In a classical Heisenberg chain with antiferromagnetic exchange, the half width at half maximum (HWHM) of the static structure factor $S(q)$ ceases to exist at 753 K, where the black curve in Fig. 1(c) ends. This is not a transition: at 1580 K the bond angles in Fig. 1(a) still favour $\theta>\pi/2$, but the minimum of $S(q)$ in Fig. 1(b) lies above half height.

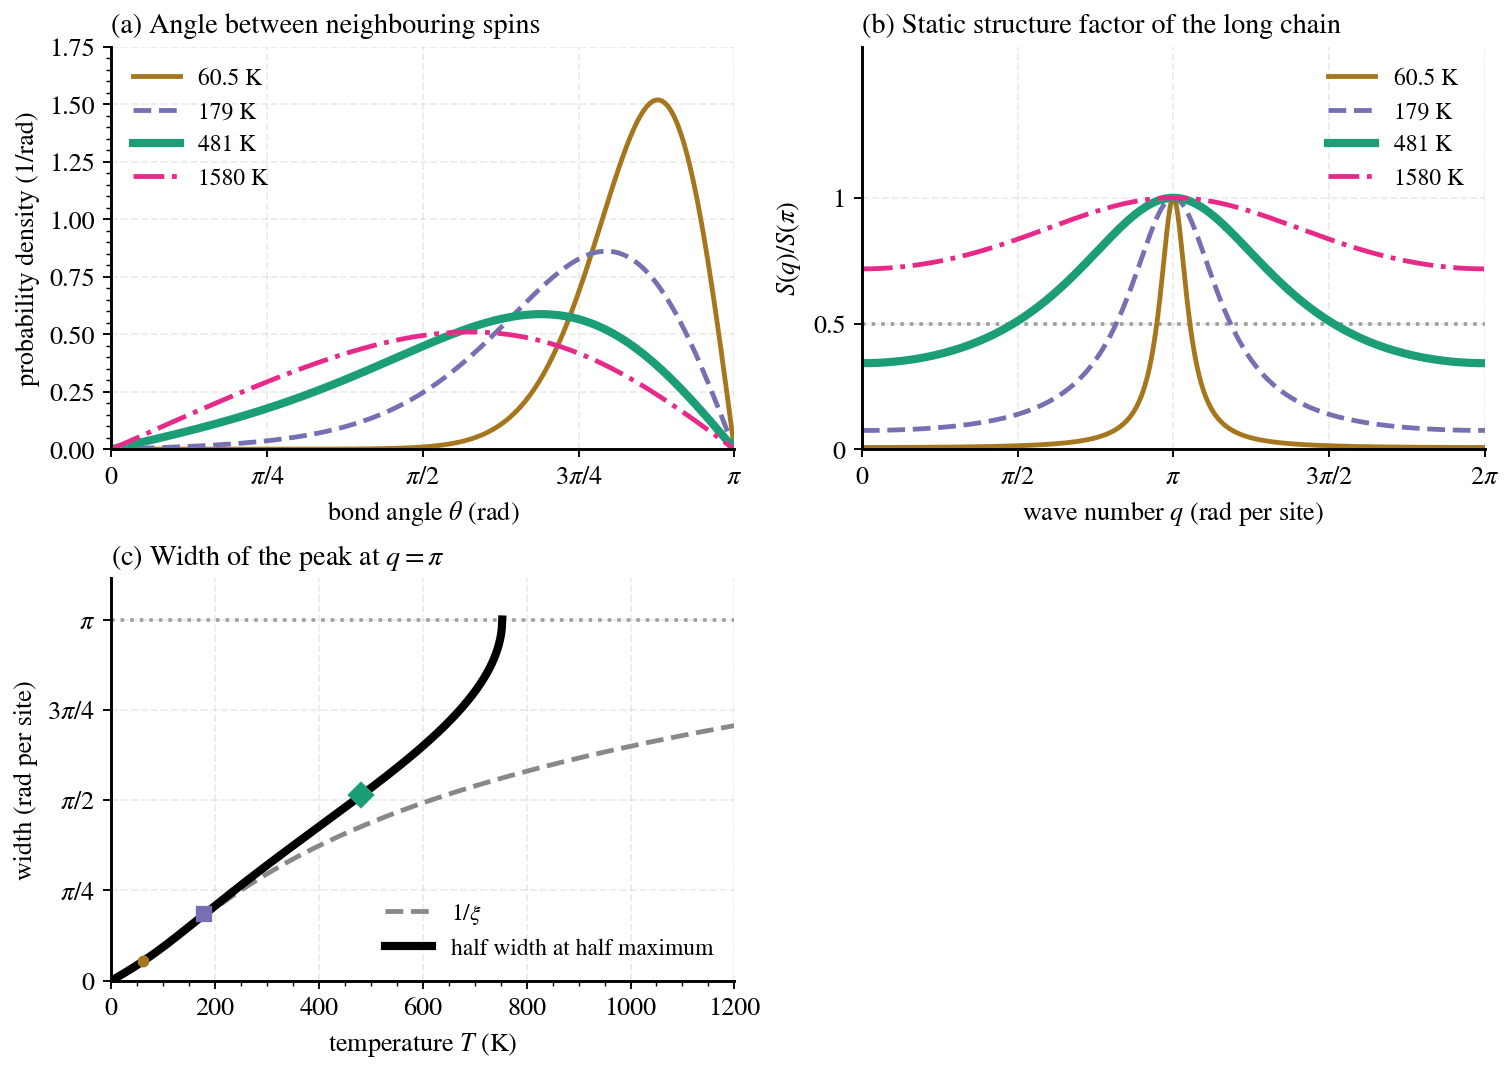

**Figure 1.** Exact results for unit spins with bond energy $-J\,\mathbf{s}_i\cdot\mathbf{s}_{i+1}$, $J=-34$ meV. (a) Bond-angle density, including the solid-angle factor $\sin\theta$. (b) Normalised structure factor; dotted line, half maximum. (c) HWHM and inverse correlation length $1/\xi$ ($\xi$ in sites); symbols mark the three lower temperatures of (b), and the dotted line is the distance from $q=\pi$ to $q=0$.

The endpoint follows from $S(0)/S(\pi)=[(1-|u|)/(1+|u|)]^2$, with $u=\langle\mathbf{s}_i\cdot\mathbf{s}_{i+1}\rangle$, which reaches 1/2 at $|u|=3-2\sqrt{2}\approx0.172$. The width misleads well before that. At 481 K (diamond), equating the HWHM of 1.61 with $1/\xi$ gives $\xi\approx0.62$ sites instead of 0.75, 17% too short; at 179 K (square) the error is only about 3%.

Run time: the run behind this took 0.01 s of wall time on one thread of Intel Xeon at 2.3 GHz. The host was shared with other jobs.
